# Recovering valley masses and permittivity from a donor's size and binding energy

## The data

A one-valley simulation of nitrogen in 3C-SiC reports the three values below for the donor electron. They were made up for this exercise and rounded as data are.

| Quantity | Value | Half of the last digit's step |
|---|---|---|
| rms extent across the valley axis, $\sigma_x=\sqrt{\langle x^2\rangle}$ | 1.74 nm | 0.005 nm |
| rms extent along the valley axis, $\sigma_z=\sqrt{\langle z^2\rangle}$ | 1.22 nm | 0.005 nm |
| binding energy $E_B$ | 46.1 meV | 0.05 meV |

The report omits the transverse mass $m_t$, the longitudinal mass $m_l$ and the relative permittivity $\varepsilon_r$ that went into it. The task is to recover them with their uncertainties. The results are parameters of this simulation, not measured properties of 3C-SiC.

## The model behind the data

The simulation treats one electron in one ellipsoidal valley with its axis along $z$, bound to a point charge $+e$ in a medium with scalar permittivity $\varepsilon_r\varepsilon_0$. Energies count from the valley bottom:

$$H=-\frac{\hbar^2}{2m_t}\left(\partial_x^2+\partial_y^2\right)-\frac{\hbar^2}{2m_l}\partial_z^2-\frac{C}{r},\qquad C=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r}.$$

It minimises $\langle H\rangle$ over the lengths $a,b$ in the trial function

$$\psi=\frac{e^{-s}}{\sqrt{\pi a^2 b}},\qquad s=\sqrt{\frac{x^2+y^2}{a^2}+\frac{z^2}{b^2}},$$

and reports $E_B=-\min\langle H\rangle$. By the variational principle, this minimum is an upper bound on the ground energy of $H$. The exact binding energy of $H$ is therefore at least the trial value.

**Extents.** In the scaled coordinates $x/a,\ y/a,\ z/b$ the density is spherical, with radial weight $4s^2e^{-2s}$. Hence $\langle s^2\rangle=3$, each scaled coordinate has mean square 1, and

$$\sigma_x=a,\qquad \sigma_z=b.$$

**Kinetic energy.** Differentiating $e^{-s}$ along a scaled coordinate $u$ multiplies it by $-u/s$, and $\langle u^2/s^2\rangle=1/3$. The two transverse directions and the longitudinal one give

$$T_t=\frac{\hbar^2}{3m_ta^2},\qquad T_l=\frac{\hbar^2}{6m_lb^2}.$$

**Potential energy.** Let $\mu$ be the cosine of the polar angle in scaled space. Then $r=s\sqrt{a^2(1-\mu^2)+b^2\mu^2}$. With $\langle 1/s\rangle=1$ and $q=b/a<1$, as the data have it,

$$\left\langle\frac1r\right\rangle=\frac1a\int_0^1\frac{d\mu}{\sqrt{1-(1-q^2)\mu^2}}=\frac{A(q)}{a},\qquad A(q)=\frac{\arcsin\sqrt{1-q^2}}{\sqrt{1-q^2}}.$$

The trial energy is thus

$$E(a,b)=\frac{\hbar^2}{6}\left(\frac{2}{m_ta^2}+\frac{1}{m_lb^2}\right)-\frac{C}{a}A(q).$$

## Inverting the minimum conditions

Define the logarithmic slope

$$L(q)=-\frac{q}{A}\frac{dA}{dq}=\frac{q(1-qA)}{(1-q^2)A}.$$

Setting $a\,\partial E/\partial a=0$ and $b\,\partial E/\partial b=0$ gives

$$2T_t=\frac{CA}{a}(1-L),\qquad 2T_l=\frac{CA}{a}L.$$

Their sum says that the kinetic energy is half of $CA/a$, so $E_B=CA/(2a)$. It follows that $T_t=(1-L)E_B$ and $T_l=LE_B$. Solving for the parameters,

$$\boxed{\varepsilon_r=\frac{e^2A}{8\pi\varepsilon_0\,a\,E_B},\qquad m_t=\frac{\hbar^2}{3a^2E_B(1-L)},\qquad m_l=\frac{\hbar^2}{6b^2E_BL}}$$

Both masses are positive. With $q=\cos\theta$ and $0<\theta<\pi/2$, $A=\theta/\sin\theta>1$, and $\tan\theta>\theta$ gives $qA<1$, so $L>0$. Also $1-L=(A-q)/[(1-q^2)A]>0$.

**The stationary point is the minimum.** Use $X=1/a$ and $Y=1/b$ as variables. The kinetic energy is a strictly convex quadratic form in them. The mean of $1/r$ is an integral over $\mu$ of

$$h=\left[\frac{1-\mu^2}{X^2}+\frac{\mu^2}{Y^2}\right]^{-1/2}.$$

Writing $g=1-\mu^2$, one finds

$$\frac{\partial^2h}{\partial X^2}=-\frac{3g(1-g)}{X^4Y^2}\,h^5\le0,$$

and likewise $\partial^2h/\partial Y^2\le0$. Since $h$ is homogeneous of degree one, its Hessian has a zero eigenvalue. The other eigenvalue equals the trace, which is not positive, so $h$ is concave. The attractive term $-C\langle1/r\rangle$ is then convex, $E$ is strictly convex, and its stationary point is its one minimum.

## Putting in the data

1. The ratio of extents is $q=$ 0.7011.
2. The shape functions are $A=$ 1.113 and $L=$ 0.2718.
3. The boxed formulas give $\varepsilon_r=$ 9.99, $m_t=$ 0.250 $m_e$ and $m_l=$ 0.681 $m_e$, where $m_e$ is the free-electron mass.

The mass ratio is $m_l/m_t=$ 2.72. In it $E_B$ cancels:

$$\frac{m_l}{m_t}=\frac{1-L}{2q^2L}.$$

The shape of the electron cloud alone fixes the anisotropy. The size and the binding energy then set the scale of the masses and the permittivity.

The plot below shows the mass ratio as a function of $q$ alone; no other parameter has to be held fixed. The ratio falls steadily as the cloud becomes rounder, so each $q$ gives one anisotropy. The marked lines meet on the curve at the data's $q=$ 0.7011 and $m_l/m_t=$ 2.72.

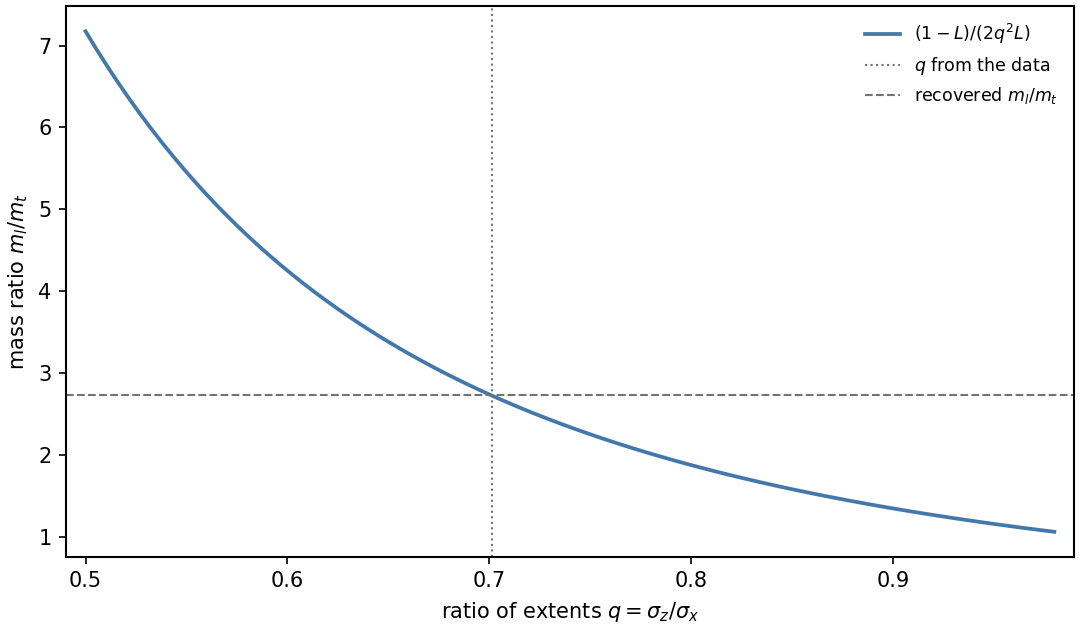

## How data errors carry through

Write $\delta_a,\delta_b,\delta_E$ for small relative errors in $a,b,E_B$. Then $\delta q/q=\delta_b-\delta_a$. Differentiating $L$ gives

$$D=q\frac{dL}{dq}=L(1+L)-\frac{q^2(1-3L)}{1-q^2}.$$

Taking logarithms of the boxed formulas and differentiating, to first order,

$$\frac{\delta\varepsilon_r}{\varepsilon_r}=-(1-L)\delta_a-L\,\delta_b-\delta_E,$$

$$\frac{\delta m_t}{m_t}=-\left(2+\frac{D}{1-L}\right)\delta_a+\frac{D}{1-L}\,\delta_b-\delta_E,$$

$$\frac{\delta m_l}{m_l}=\frac{D}{L}\,\delta_a-\left(2+\frac{D}{L}\right)\delta_b-\delta_E.$$

Take the rounding errors as independent and uniform within the half-steps. An error uniform between $-w$ and $w$ has standard deviation $w/\sqrt3$. The standard uncertainty is then the root of the summed squares of coefficient times relative half-step, divided by $\sqrt3$. The first-order bound adds the magnitudes of the same products.

| Parameter | Coefficient of $\delta_a$ | Coefficient of $\delta_b$ | Coefficient of $\delta_E$ | Standard uncertainty (%) | First-order bound (%) |
|---|---|---|---|---|---|
| $\varepsilon_r$ | −0.728 | −0.272 | −1 | 0.15 | 0.43 |
| $m_t$ | −2.23 | 0.230 | −1 | 0.38 | 0.84 |
| $m_l$ | 0.615 | −2.62 | −1 | 0.63 | 1.4 |

**Testing the linear step.** Raise $a$ and lower $b$ and $E_B$ by their half-steps, then evaluate the boxed formula for $m_l$ again. It rises by 1.37 %, against the first-order 1.36 %.

**The mass ratio needs its own calculation.** Both masses use the same data, so their errors are correlated. Subtracting the two mass equations gives

$$\frac{\delta(m_l/m_t)}{m_l/m_t}=\left(2+\frac{D}{L(1-L)}\right)(\delta_a-\delta_b).$$

The standard uncertainty of the ratio is 0.82 %. Combining the two mass uncertainties as if they were independent would give 0.74 %, which is too small here.

**Where another digit helps.** The largest contribution to the uncertainty of $m_l$ comes from $\sigma_z$. If $\sigma_z$ were reported with one more decimal and the other data stayed as they are, the standard uncertainty of $m_l$ would fall from 0.63 % to 0.13 %, with the coefficients evaluated at the present data.

## Answer

The simulation used

- $\varepsilon_r=$ 9.99 ± 0.02,
- $m_t=$ (0.250 ± 9 × 10⁻⁴) $m_e$,
- $m_l=$ (0.681 ± 0.004) $m_e$,

where ± denotes one standard uncertainty from rounding. These values hold for the one-valley Hamiltonian and the trial function stated above.